# Lieb's theorem for the half-filled repulsive Hubbard model

## Model and statement

Take a finite connected graph of $L$ sites, split into sublattices $A$ and $B$ with $N_A\ge N_B\ge1$ sites. Put $D=N_A-N_B$, and $\epsilon_x=+1$ on $A$, $\epsilon_x=-1$ on $B$. The Hamiltonian is

$$H=\sum_{x,y,\sigma}h_{xy}\,c^\dagger_{x\sigma}c_{y\sigma}+U\sum_x\left(n_{x\uparrow}-\tfrac12\right)\left(n_{x\downarrow}-\tfrac12\right).\tag{1}$$

The matrix $h$ is real and symmetric. Its nonzero elements define the bonds, and every bond joins $A$ to $B$. The electron number is $N=L$, even or odd.

Set $\hbar=1$, $S_x^+=c^\dagger_{x\uparrow}c_{x\downarrow}$ and $S^z_x=(n_{x\uparrow}-n_{x\downarrow})/2$. The total spin commutes with $H$ and has quantum numbers $S$ and $M$. With $\mathbf S_A$ and $\mathbf S_B$ the sublattice spins, define the uniform and staggered moments per site as the non-negative roots of

$$m(0)^2=\frac{\langle(\mathbf S_A+\mathbf S_B)^2\rangle}{L^2},\qquad m(Q)^2=\frac{\langle(\mathbf S_A-\mathbf S_B)^2\rangle}{L^2}.$$

**Theorem.** For $U>0$:

1. The ground state is unique apart from its $(2S+1)$-fold spin degeneracy, and $S=D/2$.
2. For $x\ne y$, $\langle\mathbf S_x\cdot\mathbf S_y\rangle$ is positive within a sublattice and negative between sublattices.
3. $m(Q)>m(0)=\sqrt{S(S+1)}/L$.

Route 1 below proves this for every $U>0$. Route 2 proves it independently for $U$ above a threshold that depends on the graph and on $h$.

## Reduction to sectors of fixed $M$

Both routes establish the following statement.

**(P)** In each sector with $|M|\le D/2$ the lowest state is nondegenerate, has $S=D/2$, and obeys $\epsilon_x\epsilon_y\langle S_x^+S_y^-\rangle_M>0$ for $x\neq y$.

(P) implies the theorem. Every multiplet has a member with $M=0$ ($L$ even) or $M=1/2$ ($L$ odd). Since $D$ has the parity of $L$, (P) covers that sector, and part 1 follows.

The members of the ground multiplet are then the lowest states of the sectors $|M|\le S$. Their equal mixture is rotation invariant, so in it $\langle S_x^iS_y^j\rangle=\delta_{ij}\langle\mathbf S_x\cdot\mathbf S_y\rangle/3$. The scalar $\mathbf S_x\cdot\mathbf S_y$ has the same mean in every member. Hence

$$\langle\mathbf S_x\cdot\mathbf S_y\rangle=\frac{3}{2(2S+1)}\sum_{M=-S}^{S}\langle S_x^+S_y^-\rangle_M,\tag{2}$$

which gives part 2. Part 3 follows from

$$m(Q)^2-m(0)^2=-\frac{4}{L^2}\sum_{x\in A}\sum_{y\in B}\langle\mathbf S_x\cdot\mathbf S_y\rangle>0.\tag{3}$$

**Configurations.** A configuration $\alpha$ is a set of $n=L/2+M$ sites. In the sectors of (P), $N_B\le n\le N_A$, so $1\le n\le L-1$. Transpositions along the bonds of a connected graph generate all permutations of its sites. Any two configurations are therefore linked by moves of one element along a bond to a vacant site.

**Spin states.** Let $|{\Downarrow}\rangle$ have one down electron on every site. A basis of the states with all sites singly occupied is

$$|\alpha\rangle_s=\prod_{x\in\alpha}\epsilon_xS_x^+\,|{\Downarrow}\rangle .\tag{4}$$

## Route 1: spin-reflection positivity

### Map to an attractive model

Define fermions $a_x=c_{x\uparrow}$ and $b_x=\epsilon_xc^\dagger_{x\downarrow}$, whose vacuum is $|{\Downarrow}\rangle$. On a bond $\epsilon_x\epsilon_y=-1$, so $c^\dagger_{x\downarrow}c_{y\downarrow}=b_y^\dagger b_x$. Also $n_{x\downarrow}=1-b_x^\dagger b_x$. Thus

$$H=\sum_{x,y}h_{xy}\left(a_x^\dagger a_y+b_x^\dagger b_y\right)-U\sum_x\left(a_x^\dagger a_x-\tfrac12\right)\left(b_x^\dagger b_x-\tfrac12\right),\qquad S_x^+=\epsilon_xa_x^\dagger b_x^\dagger .$$

At half filling both species have the same particle number: $N_\uparrow=L-N_\downarrow=n$.

### States as matrices

Write

$$|\psi\rangle=\sum_{\alpha,\beta}W_{\alpha\beta}\prod_{x\in\alpha}a_x^\dagger\prod_{y\in\beta}b_y^\dagger\,|{\Downarrow}\rangle ,$$

with the same site order in both products. The matrix $W$ is square, and the scalar product of two states is $\operatorname{Tr}(W_1^\dagger W_2)$.

Let $F_{xy}$ be the real matrix of $a_x^\dagger a_y$ between configurations. Then $a_x^\dagger a_y$ acts as $W\to F_{xy}W$, and $b_x^\dagger b_y$ as $W\to WF_{xy}^T$. With the real symmetric matrices $K=\sum h_{xy}F_{xy}$ and $\nu_x=F_{xx}-\tfrac12$, the Schrödinger equation is

$$KW+WK-U\sum_x\nu_xW\nu_x=EW.\tag{5}$$

If $W$ solves (5), so does $W^\dagger$. The lowest eigenspace therefore has an orthonormal basis of Hermitian matrices.

### Taking the modulus does not raise the energy

Let $W$ be a Hermitian lowest state with $\operatorname{Tr}W^2=1$ and eigenvalues $w_i$. In its eigenbasis,

$$E=2\operatorname{Tr}(KW^2)-U\sum_x\sum_{i,j}w_iw_j\,|(\nu_x)_{ij}|^2 .$$

Form $|W|$ by replacing each $w_i$ with $|w_i|$. The norm and the first term are unchanged. For $U>0$ the second term cannot increase. By the variational principle $|W|$ is a lowest state too. So $R=|W|-W$ is positive semidefinite and solves (5).

### Definiteness and uniqueness

Suppose $Rv=0$ with $v\ne0$. Equation (5) for $R$, taken between $v^\dagger$ and $v$, gives

$$\sum_x(\nu_xv)^\dagger R\,(\nu_xv)=0 .$$

Each term is non-negative, so $R\nu_xv=0$ for every $x$. Applying (5) to $v$ then gives $RKv=0$. The kernel of $R$ is invariant under $K$ and under all $\nu_x$.

The product $\prod_{x\in\alpha}(\tfrac12+\nu_x)\prod_{x\notin\alpha}(\tfrac12-\nu_x)$ projects onto the configuration $\alpha$. The kernel thus contains at least one configuration. Applying $K$ and projecting again gives every configuration one move away. By connectivity the kernel is the whole space.

Hence either $R=0$, or $R$ has no kernel and all $w_i<0$. In the first case $W$ is a nonzero positive semidefinite solution of (5), and the same kernel argument gives all $w_i>0$. Every Hermitian lowest state is therefore definite.

Two definite matrices have $\operatorname{Tr}(W_1W_2)\ne0$ and cannot be orthogonal. The lowest state is nondegenerate. Choose its sign so that $W$ is positive definite.

### Total spin

Pair each $B$ site with a different $A$ site, bonded or not. Call the set of the $D$ unpaired sites $A'$. Define

$$|\Phi\rangle=\Big(\sum_{x\in A'}S_x^+\Big)^{D/2+M}\prod_{\text{pairs }(x\in A,\;y\in B)}\left(S_x^+-S_y^+\right)|{\Downarrow}\rangle .$$

Each pair is a singlet and $A'$ carries its maximal spin, so $\Phi$ has $S=D/2$.

Each factor is a sum of operators $\epsilon_xS_x^+$. So $\Phi=\sum_\alpha\phi_\alpha|\alpha\rangle_s$ with $\phi_\alpha\ge0$, not all zero. Since $\epsilon_xS_x^+=a_x^\dagger b_x^\dagger$, the matrix of $\Phi$ is diagonal, with entries $(-1)^{n(n-1)/2}\phi_\alpha$. A positive definite matrix has a positive diagonal, so

$$|\langle\Phi|\psi\rangle|=\sum_\alpha\phi_\alpha W_{\alpha\alpha}>0 .$$

The nondegenerate state $\psi$ is an eigenstate of $\mathbf S^2$. It overlaps $\Phi$, so $S=D/2$.

### Correlations

Since $S_x^+S_y^-=\epsilon_x\epsilon_y\,(a_x^\dagger a_y)(b_x^\dagger b_y)$,

$$\epsilon_x\epsilon_y\langle S_x^+S_y^-\rangle_M=\operatorname{Tr}\left(WF_{xy}WF_{xy}^T\right)=\operatorname{Tr}\left(XX^\dagger\right),\qquad X=W^{1/2}F_{xy}W^{1/2}.$$

$W$ is invertible, and $F_{xy}\ne0$ for $1\le n\le L-1$. The trace is positive, which completes (P).

## Route 2: superexchange and the Perron–Frobenius theorem

### Effective Hamiltonian

At $N=L$ the interaction in (1) equals $U\sum_xn_{x\uparrow}n_{x\downarrow}-UL/4$. Treat the hopping $T$ as a perturbation. The unperturbed lowest level is spanned by the states (4); let $P$ project onto it.

One hop creates a doubly occupied site and an empty site, at cost $U$, so $PTP=0$. To return, the second hop must use the same bond. With $T_{xy}$ the hopping on one bond, and energies measured from $-UL/4$,

$$H_{\rm eff}=-\frac1U\sum_{\text{bonds}}PT_{xy}^2P .$$

$T_{xy}$ annihilates two up spins by the Pauli principle, and hence the whole triplet. On the singlet,

$$T_{xy}\,\frac{c^\dagger_{x\uparrow}c^\dagger_{y\downarrow}-c^\dagger_{x\downarrow}c^\dagger_{y\uparrow}}{\sqrt2}|\text{vac}\rangle=\sqrt2\,h_{xy}\left(c^\dagger_{x\uparrow}c^\dagger_{x\downarrow}+c^\dagger_{y\uparrow}c^\dagger_{y\downarrow}\right)|\text{vac}\rangle ,$$

a vector of squared norm $4h_{xy}^2$. The singlet projector is $\tfrac14-\mathbf S_x\cdot\mathbf S_y$, so

$$H_{\rm eff}=\sum_{\text{bonds}}J_{xy}\left(\mathbf S_x\cdot\mathbf S_y-\tfrac14\right),\qquad J_{xy}=\frac{4h_{xy}^2}{U}>0.\tag{6}$$

### Sign rule and uniqueness

Let $x\ne y$. If $y\in\alpha$ and $x\notin\alpha$, let $\alpha'$ be $\alpha$ with $y$ replaced by $x$. Then

$$S_x^+S_y^-|\alpha\rangle_s=\epsilon_x\epsilon_y|\alpha'\rangle_s,\tag{7}$$

and otherwise the result is zero. On a bond $\epsilon_x\epsilon_y=-1$. The off-diagonal elements of (6) in the basis (4) are thus $-J_{xy}/2$ for configurations one move apart, and zero otherwise.

The Perron–Frobenius theorem applies to a real symmetric matrix whose off-diagonal elements are non-positive and link all basis states. It states that the lowest eigenvalue is simple, with an eigenvector whose components are all positive. The configurations are linked, so the lowest state of each sector is unique and obeys Marshall's sign rule:

$$|\psi\rangle=\sum_\alpha\psi_\alpha|\alpha\rangle_s,\qquad\psi_\alpha>0 .$$

### Total spin

Compare with the model that couples every $A$ site equally to every $B$ site:

$$H_{\rm ref}=\mathbf S_A\cdot\mathbf S_B=\tfrac12\left[S(S+1)-S_A(S_A+1)-S_B(S_B+1)\right].$$

At given $S_A$ and $S_B$ the minimum lies at $S=|S_A-S_B|$. It equals $-S_<(S_>+1)$, where $S_<$ and $S_>$ are the smaller and larger of the two spins. This is lowest for $S_A=N_A/2$ and $S_B=N_B/2$. The ground multiplet of $H_{\rm ref}$ therefore has $S=D/2$, and it supplies the lowest state of every sector with $|M|\le D/2$.

Up to a constant, $H_{\rm ref}$ has the form (6) on a connected bipartite graph, so these states also obey the sign rule. Two vectors with positive components overlap. Both are eigenstates of $\mathbf S^2$, so $\psi$ has $S=D/2$.

### Correlations

By (7),

$$\epsilon_x\epsilon_y\langle S_x^+S_y^-\rangle_M=\sum_{\alpha:\;y\in\alpha,\;x\notin\alpha}\psi_{\alpha'}\psi_\alpha>0,$$

because the sum is not empty for $1\le n\le L-1$.

### Return to finite $U$

The space is finite-dimensional, and $UH_{\rm eff}$ does not depend on $U$. By degenerate perturbation theory, as $U\to\infty$ the low levels $E$ of (1) give values $U(E+UL/4)$ that tend to the eigenvalues of $UH_{\rm eff}$. The lowest of these is simple, so the lowest Hubbard state becomes nondegenerate and tends to $\psi$.

Its spin is discrete, so it equals $D/2$ for large enough $U$. The finitely many strict correlation inequalities persist by continuity. Hence there is a finite $U_0$ such that (P) holds for $U>U_0$.

## What each route assumes

Both routes use a finite connected bipartite graph, spin-independent hopping, an on-site repulsion and $N=L$.

| Premise | Use in route 1 | Use in route 2 |
|---|---|---|
| Bipartite hopping | gives $a$ and $b$ the same matrix $K$ | makes off-diagonal elements non-positive |
| $N=L$ | makes $W$ square | puts one spin on each site |
| Connectivity | makes $W$ definite | makes all $\psi_\alpha$ positive |
| Repulsion | any $U>0$ | $U>U_0$ |

Route 1 uses the sign of $U$ and no expansion. It relies on the symmetry $W\to W^\dagger$. A non-uniform site potential $\sum_xv_x(n_{x\uparrow}+n_{x\downarrow})$ adds the commutator $[\sum_xv_x\nu_x,W]$ to (5), which breaks that symmetry.

Route 2 takes $U$ large on a fixed graph and gives no value for $U_0$. It admits a fixed site potential. The intermediate energies become $U\pm(v_x-v_y)$, so $J_{xy}=4h_{xy}^2U/[U^2-(v_x-v_y)^2]$, and $UJ_{xy}$ keeps its limit.

The premise $U>0$ cannot be relaxed to $U=0$. The matrix $h$ maps $N_A$ amplitudes on $A$ into $N_B$ amplitudes on $B$, so it has $z\ge D$ zero modes. Its spectrum is symmetric about zero. At $U=0$ the zero modes therefore hold $z$ electrons, in $\binom{2z}{z}$ ways, which exceeds $D+1$ for $D\ge2$.

## A four-site example

Join one $B$ site to three $A$ sites with $h_{xy}=-t$. The theorem gives $S=1$ and $m(0)=\sqrt2/4$.

Write $C_{AB}$ and $C_{AA}$ for $\langle\mathbf S_x\cdot\mathbf S_y\rangle$ between and within sublattices. Here (6) is $J(\mathbf S_A\cdot\mathbf S_B-\tfrac34)$ with $J=4t^2/U$. Its ground state has $S_A=3/2$, energy $-2J$, $C_{AB}=-5/12$ and $C_{AA}=1/4$. Equation (3) then gives $m(Q)=\sqrt7/4$.

Diagonalising (1) in the sector $M=0$ at three assumed ratios $U/t$ gives the first three rows; the last row is the limit just derived.

| $U/t$ | $\langle\mathbf S^2\rangle$ | $C_{AB}$ | $C_{AA}$ | $m(Q)$ |
|---|---|---|---|---|
| 1 | 2 | −0.172 | 0.146 | 0.504 |
| 4 | 2 | −0.301 | 0.202 | 0.592 |
| 16 | 2 | −0.404 | 0.245 | 0.654 |
| $\infty$ | 2 | −0.417 | 0.250 | 0.661 |

In every row $m(Q)$ exceeds $m(0)$, which is 0.354.

How do the two moments change between weak and strong repulsion? Plotted against $U/t$ for the half-filled four-site ground state, $m(0)$ stays at 0.354, fixed by $S=1$. The staggered moment lies above it throughout, even at weak repulsion, and rises smoothly towards the superexchange limit $\sqrt7/4$.

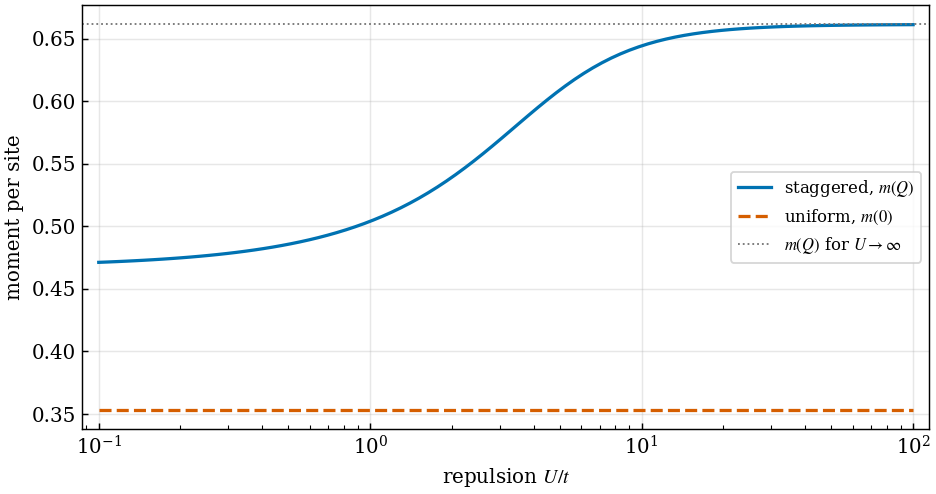

## Triangulene fragments

Model a triangular graphene fragment with zigzag edges and $\ell$ hexagons per side by (1), with one orbital per carbon site and nearest-neighbour hopping.

Label the sites by triples of non-negative integers. The $B$ sites have sum $\ell$. The $A$ sites have sum $\ell+1$, with the three corner triples removed. A bond joins triples that differ by one unit in one entry. Projected along $(1,1,1)$, this is a connected piece of the honeycomb lattice. Counting triples gives

$$N_A=\frac{(\ell+2)(\ell+3)}{2}-3=\frac{\ell(\ell+5)}2,\qquad N_B=\frac{(\ell+1)(\ell+2)}2 .$$

So $L=\ell^2+4\ell+1$ and $D=\ell-1$. For every $U>0$ the half-filled model has

$$S=\frac{\ell-1}{2},\qquad m(Q)>m(0)=\frac{\sqrt{\ell^2-1}}{2(\ell^2+4\ell+1)} .$$

| $\ell$ | $N_A$ | $N_B$ | $S$ | $m(0)$ |
|---|---|---|---|---|
| 2 | 7 | 6 | 0.5 | 0.0666 |
| 3 | 12 | 10 | 1.0 | 0.0643 |
| 4 | 18 | 15 | 1.5 | 0.0587 |
| 5 | 25 | 21 | 2.0 | 0.0532 |
| 10 | 75 | 66 | 4.5 | 0.0353 |

On a family of graphs with $D/L\ge\delta>0$, the theorem gives $m(Q)>m(0)>\delta/2$ at every size. Uniform and staggered long-range order then coexist, which defines ferrimagnetism.

In the triangulene family each added row of hexagons raises $S$ by $1/2$, and every fragment with $\ell\ge2$ has a net spin and opposed sublattice correlations. But $D$ grows as the edge length and $L$ as the area, so $\ell\,m(0)\to1/2$. The lower bound on $m(Q)$ therefore vanishes as $\ell\to\infty$, while the total spin grows as $\sqrt L/2$.